# How far is your correction from the best one?

A periodic simulation cell can be given a twist, a phase that the wavefunction picks up on crossing the cell. Averaging over twists reduces the error of using a small cell, but every twist needs its own costly quantum Monte Carlo run. Hartree-Fock (HF) energies are cheap at any twist, so they can reveal whether the sampled twists happen to lie high or low. The corrected mean is

$$\hat Y=\bar y-b(\bar x-X),$$

where $\bar y$ and $\bar x$ are the Monte Carlo and HF means over the sampled twists, $X$ is the HF mean over a dense mesh of twists, and $b$ is a slope to be chosen. The drawing turns that choice into a distance. It describes variational Monte Carlo for a model electron gas, 14 electrons in a cubic cell, with twists drawn independently at random. Energies are per electron.

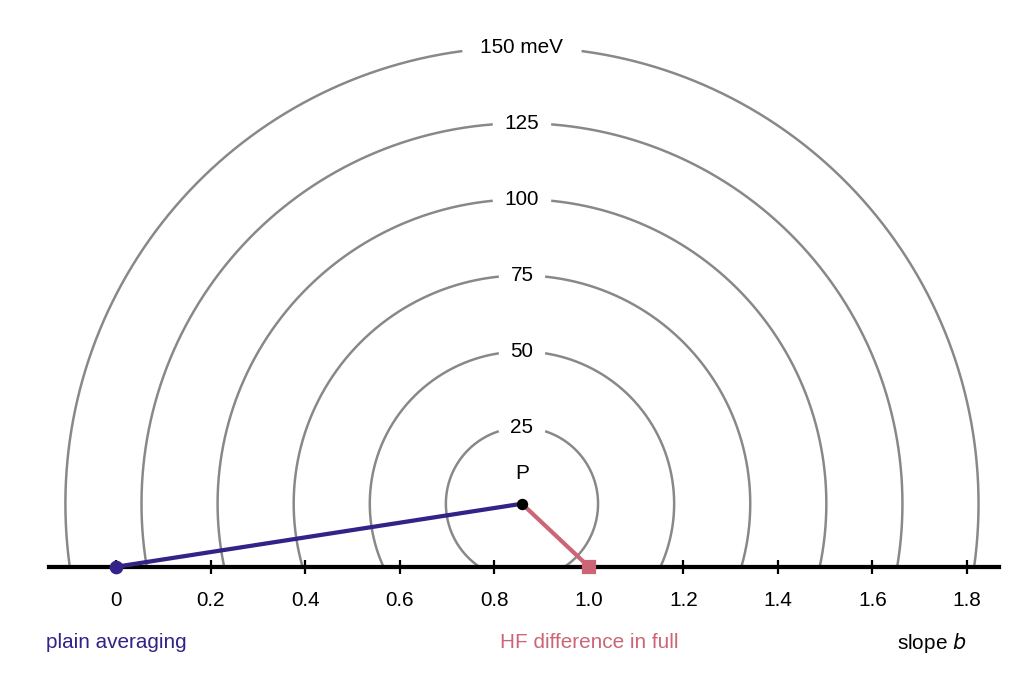

## Reading the distances

**1. The rings are centred on P, and the choices lie on the black line.** The distance from P to a slope on the line is the scatter per twist that remains with that slope. The dark-blue line, for no correction, ends between the 125 and 150 meV rings, at about 135 meV. The salmon line, for the HF difference in full, ends just outside the innermost ring, at about 30 meV.

**2. The best slope lies straight below P.** No other point on the black line is closer. Read its value there and call it $b^*$. It is below 1 because, in this calculation, correlation offsets part of the variation that exchange produces between twists.

**3. The height of P is what no slope can remove.** The black line cuts off the bottom of the innermost ring, so P stands less than 25 meV above the line: about 21 meV. This remainder is uncorrelated with the HF energy. A wrong slope adds a leftover piece of HF variation, and uncorrelated variances add. That is why a right-angled triangle gives the answer:

$$d^2=h^2+\sigma_x^2(b-b^*)^2.$$

Here $d$ is the remaining scatter, $h$ the height of P, and $\sigma_x$ the spread of the HF energy over twists. The rings also supply $\sigma_x$. At its widest, the 150 meV ring is 300 meV across and spans about 1.93 units of slope, so one unit is worth $300/1.93\approx155$ meV.

**4. The salmon line falls at nearly 45°.** Its horizontal and vertical sides are therefore almost equal, and so are their squares. Using the full HF difference roughly doubles the variance left by the best slope. The steepness of a line from P shows the price of its slope without any further calculation.

**5. Distances become computing budgets when squared.** The error of a mean over $n$ independent twists is $d/\sqrt n$, so a target error $\epsilon$ needs $n=(d/\epsilon)^2$ twists. For 3 meV:

- no correction: $(135/3)^2\approx2000$ twists
- full HF difference: $(30/3)^2=100$ twists
- best slope: $(21/3)^2=49$ twists

These counts hold for a slope fixed beforehand. Fitting it to the same 48 twists costs about 3% more variance. The error concerns sampling alone; the finite cell and the approximate trial wavefunction bring errors of their own.

## Moving P

**6. Longer runs lower P without moving it sideways.** Its height combines two parts: 17.2 meV of Monte Carlo noise and about 11.5 meV of real twist dependence that HF does not follow. The noise is unrelated to the HF energy, so reducing it leaves $b^*$ in place.

Suppose that each run has four times as many production sweeps, which halves the noise to 8.6 meV. The height becomes $\sqrt{11.5^2+8.6^2}\approx14$ meV. The horizontal side of the salmon triangle remains about 22 meV, so its long side shrinks only from 30 to $\sqrt{22^2+14^2}\approx26$ meV. The full HF difference now leaves more than three times the variance of the best slope, instead of about twice. Cleaner data make the choice of slope matter more.

**7. The dark-blue line is shallow because the two energies are strongly correlated.** The cosine of its angle with the black line is the correlation coefficient between the HF energies and the noisy Monte Carlo energies. This lets you place P for any pair of cheap and costly calculations.

Try an invented case: the costly results scatter by 100 meV, the cheap ones by 200 meV, and their correlation is 0.8. From the zero of slope, P lies $0.8\times100=80$ meV to the right and $\sqrt{100^2-80^2}=60$ meV up. One unit of slope is now 200 meV long, so the best slope is $80/200=0.4$, and it cuts the scatter from 100 to 60 meV. The full difference, $b=1$, lies 120 meV beyond that point and leaves $\sqrt{120^2+60^2}\approx134$ meV, worse than no correction at all.

The limit follows from symmetry: a correction helps only between zero and its mirror image on the other side of P, at $2b^*$. In the invented case that is 0.8. For the electron gas, find the mirror point on the black line; the full HF difference lies well inside it.